# Spin-orbit-coupled $t_{2g}$ bands: response to changes

## Model

Cubic SrTiO$_3$, with a $t_{2g}$ conduction-band minimum at $\Gamma$. Premises: nearest-neighbour hopping that conserves the orbital, $t$ in the orbital's plane and $t'$ normal to it ($t>t'>0$); on-site coupling $\zeta\,\mathbf L\cdot\mathbf S$ with $\zeta>0$ and $\mathbf S$ in units of $\hbar$; dispersion kept to order $k^2$ in each orbital:

$$E_{xy}=\frac{\hbar^2(k_x^2+k_y^2)}{2m_l}+\frac{\hbar^2k_z^2}{2m_h},\quad m_l=\frac{\hbar^2}{2ta^2},\quad m_h=\frac{\hbar^2}{2t'a^2},$$

and cyclic permutations for $yz$, $zx$.

**Splitting.** $L_z\,yz=-i\,zx$, whereas $L_z\,x=+i\,y$. With $(yz,zx,xy)\to(x,y,z)$, $\mathbf L$ therefore acts as $-\mathbf l$ with $l=1$. The energies are $-\zeta/2$ for $j=3/2$ ($\Gamma_8^+$) and $+\zeta$ for $j=1/2$ ($\Gamma_7^+$), so $\Gamma_7^+$ lies $\Delta=3\zeta/2$ above the quartet.

**Masses near $\Gamma$** (kinetic energies $\ll\zeta$): average the orbital energies over each state.

- $\Gamma_7^+$: $(xy{\uparrow}+yz{\downarrow}+i\,zx{\downarrow})/\sqrt3$ has equal weights, so the mass is isotropic: $1/m_7=(2/m_l+1/m_h)/3$.
- Quartet, $\mathbf k\parallel[001]$ (equivalent to $[100]$): $j_z=\pm3/2$ contains $yz,zx$ alone, giving $1/m_l$. $j_z=\pm1/2$ has weight $2/3$ on $xy$, giving $1/m_q=(1/m_l+2/m_h)/3$.

**Any $k$ along $[001]$.** With $\varepsilon_{l,h}=\hbar^2k^2/2m_{l,h}$, one band is $\varepsilon_l-\zeta/2$. The others are

$$E_\pm=\frac{\varepsilon_l+\varepsilon_h}{2}+\frac{\zeta}{4}\pm\sqrt{\frac14\left(\varepsilon_l-\varepsilon_h+\frac{\zeta}{2}\right)^2+\frac{\zeta^2}{2}}.$$

## Baseline

$a=$ 3.905 Å (room temperature, listed by Zhang 2017). Assumed: $t=$ 0.4 eV, $t'=$ 0.04 eV, $\zeta=$ 16 meV. The model then gives $\Delta=$ 24.0 meV and

| mass | $m_l$ | $m_7$ | $m_q$ | $m_h$ |
|---|---|---|---|---|
| in $m_e$ | 0.625 | 0.892 | 1.56 | 6.25 |

## Question

Change one item at a time. What happens to the splitting and the masses?

**1. $\zeta$ raised to 20 meV.**
*Reasoning:* $\Delta\propto\zeta$ grows. The states at $\Gamma$ do not depend on $\zeta$, so the masses there stay.
*Calculation:* $\Delta$ rises by 6.00 meV, to 30.0 meV.

**2. $t'$ lowered to 0.02 eV.**
*Reasoning:* $m_h$ grows, and $m_7$ and $m_q$ follow. $m_q$ responds more, since its state has twice the weight on the heavy orbital. $m_l$ and $\Delta$ stay.
*Calculation:* $m_7$ rises by 2.44 %, $m_q$ by 9.09 %.

**3. $\mathbf k$ turned from $[001]$ to $[111]$, same small $|\mathbf k|$.**
*Reasoning:* the three orbital energies become equal, so the quartet no longer splits. Both its branches acquire $m_7$; the $\Gamma_7^+$ band keeps it.
*Calculation:* the kinetic energy of the heavy branch is multiplied by $m_q/m_7=$ 1.75, that of the light branch by $m_l/m_7=$ 0.700.

**4. $k$ along $[001]$ raised until $\varepsilon_l-\varepsilon_h\gg\zeta$, within the parabolic model.**
*Reasoning:* the kinetic energy now separates $xy$ from $yz,zx$. The lowest band becomes heavier, the highest lighter.
*Calculation:* $E_-\to\varepsilon_h$ and $E_+\to\varepsilon_l+\zeta/2$. The lowest band's mass grows from $m_q$ to $m_h$, a factor 4.00; the highest band's falls from $m_7$ to $m_l$, a factor 0.700. The three masses are then $m_l,m_l,m_h$.

The lowest band approaches $\varepsilon_h$ from below as $k$ grows, while the highest approaches $\varepsilon_l+\zeta/2$ from above. Plotted are the three bands along $[001]$ and these two limits, with the baseline values $a=$ 3.905 Å, $t=$ 0.4 eV, $t'=$ 0.04 eV and $\zeta=$ 16 meV held fixed.

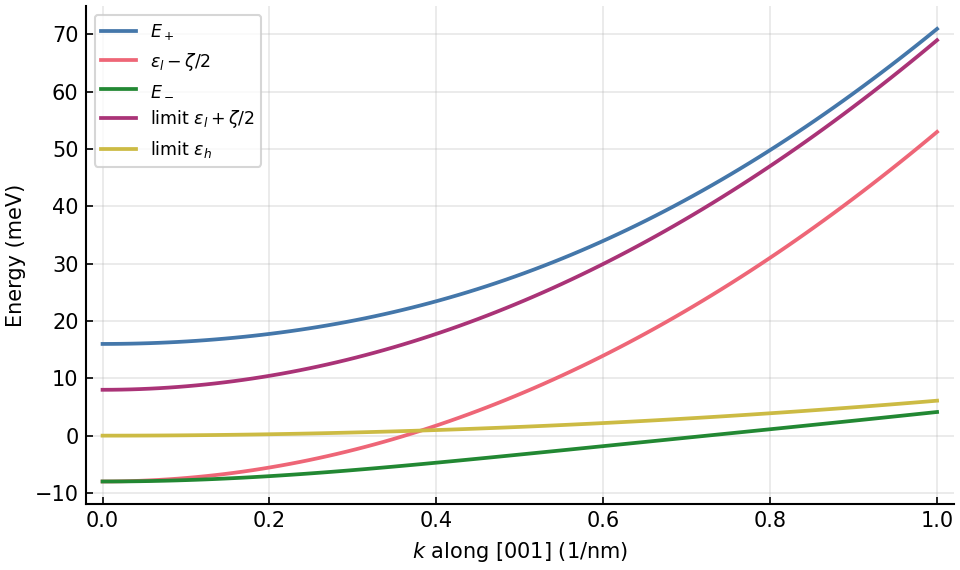

